\section*{How many copies of an ion at the channel entrance?}

An As$^+$ ion is followed through a disordered surface layer until it enters a $\langle110\rangle$ channel of a model silicon crystal. Its position, direction and energy at that moment are stored, and $k$ continuations start from them. The count $k$ includes the original ion. Siblings share the stored state but draw independent random numbers afterwards. A continuation scores $Y=1$ if the ion stops beyond a chosen marker depth and $Y=0$ otherwise.

One shared history with its $k$ continuations is a family. The $n$ families are independent, each history costs $c_0>0$, and each continuation costs $c_1>0$. The aim is to estimate the mean score with the smallest product of variance and cost.

\subsection*{Step 1: build the smallest model}

\textbf{Predict.} How many different entry states does a model need if sibling scores are to be correlated?

\textbf{Answer.} Two. With a single entry state, siblings are independent. Let the states be $a$ (well aligned with the channel) and $b$ (poorly aligned), each with probability $1/2$. The probabilities of scoring 1 are $p_a$ and $p_b$. The score needs two values to vary at all, so two states and two outcomes suffice.

The mean score is $p=(p_a+p_b)/2$. Define the variance between entry states and the mean variance within them:
\begin{equation}
B=\frac{(p_a-p_b)^2}{4},\qquad
W=\frac{p_a(1-p_a)+p_b(1-p_b)}{2}.
\label{eq:BW}
\end{equation}
Take $p_a\neq p_b$, so that $B>0$, and let at least one of the two probabilities lie strictly between 0 and 1, so that $W>0$.

\subsection*{Step 2: find the variance of a family mean}

\textbf{Predict.} Which of $B$ and $W$ shrinks when $k$ grows?

\textbf{Answer.} For a fixed entry state the $k$ scores are independent, so the variance of their mean is the single-score variance divided by $k$. The difference between the states is common to all siblings and is not averaged within the family. The law of total variance gives
\begin{equation}
v(k)=B+\frac{W}{k}.
\label{eq:v}
\end{equation}

For one score, $s^2=v(1)=B+W=p(1-p)$. Two siblings both score 1 with probability $(p_a^2+p_b^2)/2$, so their covariance is
\begin{equation}
\frac{p_a^2+p_b^2}{2}-p^2=B .
\end{equation}
Their correlation is therefore
\begin{equation}
r=\frac{B}{B+W},\qquad 0<r<1 .
\label{eq:r}
\end{equation}

\subsection*{Step 3: minimise variance times cost}

The mean over $n$ families has variance $v(k)/n$, and the run costs $n(c_0+kc_1)$. The number of families cancels in the product:
\begin{equation}
P(k)=\left(B+\frac{W}{k}\right)(c_0+kc_1)
= Bc_0+Wc_1+Bc_1k+\frac{Wc_0}{k}.
\label{eq:P}
\end{equation}

\textbf{Predict.} One term rises with $k$ and one falls. Where do they balance?

\textbf{Answer.} Treat $k$ as continuous. Then $P'(k)=Bc_1-Wc_0/k^2$ vanishes at
\begin{equation}
k_*=\sqrt{\frac{c_0W}{c_1B}} .
\label{eq:kmodel}
\end{equation}
The second derivative $2Wc_0/k^3$ is positive, so this is the minimum for $k>0$. At $k_*$ the rising and the falling term are equal. If $k_*\le 1$, then $P$ does not decrease anywhere on $k\ge1$, and the choice is $k=1$.

\subsection*{Step 4: respect whole numbers}

\textbf{Predict.} Does $k_*>1$ guarantee that a second copy pays?

\textbf{Answer.} Compare neighbouring integers:
\begin{equation}
P(k+1)-P(k)=Bc_1\left[1-\frac{k_*^2}{k(k+1)}\right].
\label{eq:step}
\end{equation}
Another copy lowers $P$ when $k(k+1)<k_*^2$. The best integer is thus the smallest $k\ge1$ with $k(k+1)\ge k_*^2$; equality means that $k$ and $k+1$ tie. A second copy pays when $k_*>\sqrt2$, so $k_*>1$ alone is no guarantee.

\subsection*{Step 5: put in numbers}

Assume $p_a=0.8$ and $p_b=0.4$, and assume computing times $c_0=10$~ms and $c_1=2$~ms, the same for both entry states. Equations \eqref{eq:BW} and \eqref{eq:r} give
\begin{equation}
B=0.0400,\qquad W=0.200,\qquad r=0.167.
\end{equation}

\textbf{Predict.} Estimate $k_*$ from \eqref{eq:kmodel} before reading the table.

\begin{center}
\begin{tabular}{cccc}
$k$ & $v(k)$ & family cost (ms) & $P(k)$ (ms)\\
\hline
1 & 0.240 & 12.0 & 2.880\\
2 & 0.140 & 14.0 & 1.960\\
4 & 0.0900 & 18.0 & 1.620\\
5 & 0.0800 & 20.0 & 1.600\\
6 & 0.0733 & 22.0 & 1.613\\
8 & 0.0650 & 26.0 & 1.690
\end{tabular}
\end{center}

\textbf{Answer.} The formula gives $k_*=5.00$, a whole number here. Its square, 25.0, lies between $4\cdot5$ and $5\cdot6$. By \eqref{eq:step}, $P$ falls up to $k=5$ and rises afterwards, so this is the best integer among all $k\ge1$.

Now fix the total computing time at 60~s. Without extra copies it pays for 5000 families, and the standard error of the mean score is 0.693 percentage points. With $k=5$ it pays for 3000 families, and the standard error is 0.516 percentage points. There are fewer independent histories, yet the estimate is more precise.

\subsection*{Step 6: compare with the general statement}

Drop the two-state model. Let any score have finite variance $s^2>0$, and let every pair of siblings have the same correlation $r$, with $0<r<1$.

\textbf{Predict.} How many variances and how many covariances enter the variance of a sum of $k$ siblings?

\textbf{Answer.} There are $k$ variances $s^2$ and $k(k-1)$ ordered pairs with covariance $rs^2$. Dividing by $k^2$ for the family mean and by $n$ for the independent families gives
\begin{equation}
\operatorname{Var}(\bar Y)=\frac{s^2[1+(k-1)r]}{nk}
=\frac1n\left[rs^2+\frac{(1-r)s^2}{k}\right].
\label{eq:general}
\end{equation}
This is \eqref{eq:v} divided by $n$, with $B=rs^2$ and $W=(1-r)s^2$. The minimisation of Step 3 carries over unchanged:
\begin{equation}
k_*=\sqrt{\frac{c_0(1-r)}{c_1r}},\qquad
P(k_*)=s^2\left[\sqrt{rc_0}+\sqrt{(1-r)c_1}\right]^2 .
\label{eq:result}
\end{equation}
With the model's $r$ and $s^2$, \eqref{eq:result} gives $k_*=5.00$ and $P(k_*)=1.600$~ms, in agreement with the table. The two-state model thus reproduces the general statement exactly.

The limits follow from the same product. For $r=0$ the rising term is absent, so $P$ falls with every added copy and has no minimum at finite $k$. For $r=1$ siblings repeat one another's information, and $k=1$ is best.

The product $P(k)$ is plotted on a logarithmic scale against $k$, treated as continuous, for the model's $r=1/6$ and the two limits, with $s^2=0.240$, $c_0=10$~ms and $c_1=2$~ms held fixed. All three curves start from the same value at $k=1$; the one for $r=0$ keeps falling, the one for $r=1$ only rises, and the model's curve passes through a shallow minimum at $k_*=5.00$.

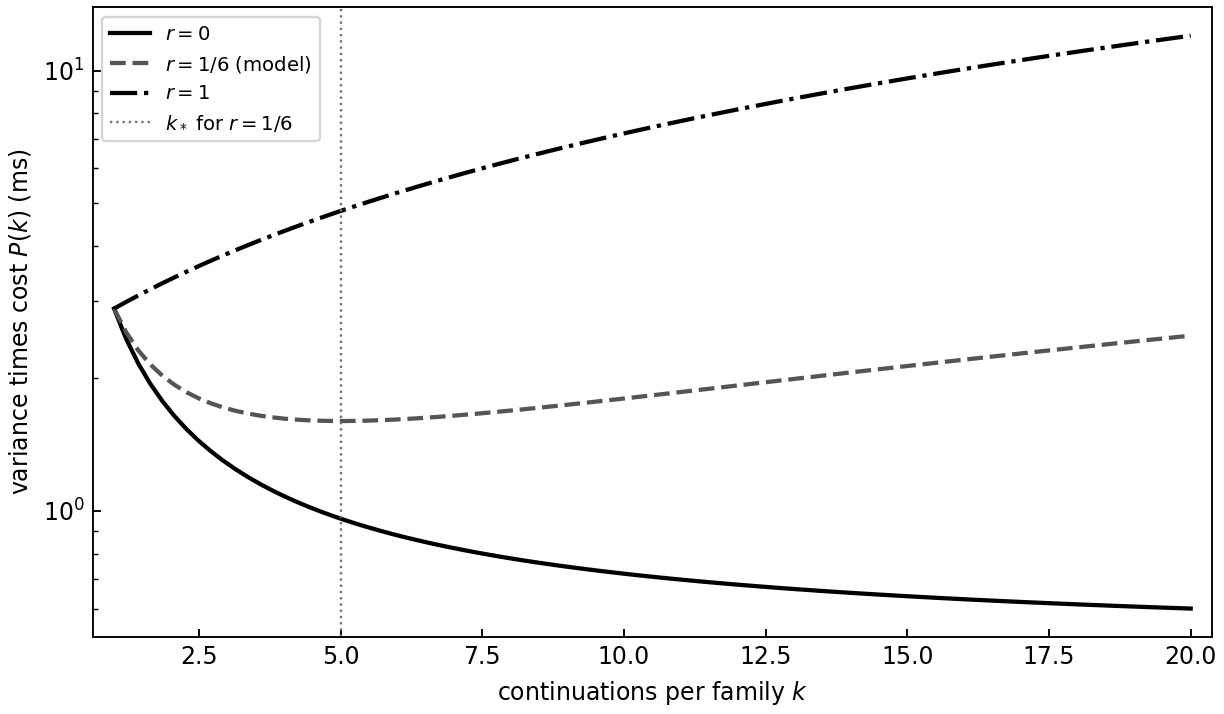

\subsection*{Check yourself}

Keep $p_a$, $p_b$ and $c_1$, but assume a cheaper shared history, $c_0=0.6$~ms. Predict the best integer $k$.

\textbf{Answer.} Now $k_*=1.22$, which exceeds 1 but not $\sqrt2$. The products are $P(1)=0.624$~ms and $P(2)=0.644$~ms. The best choice is $k=1$: the ion enters the channel without extra copies.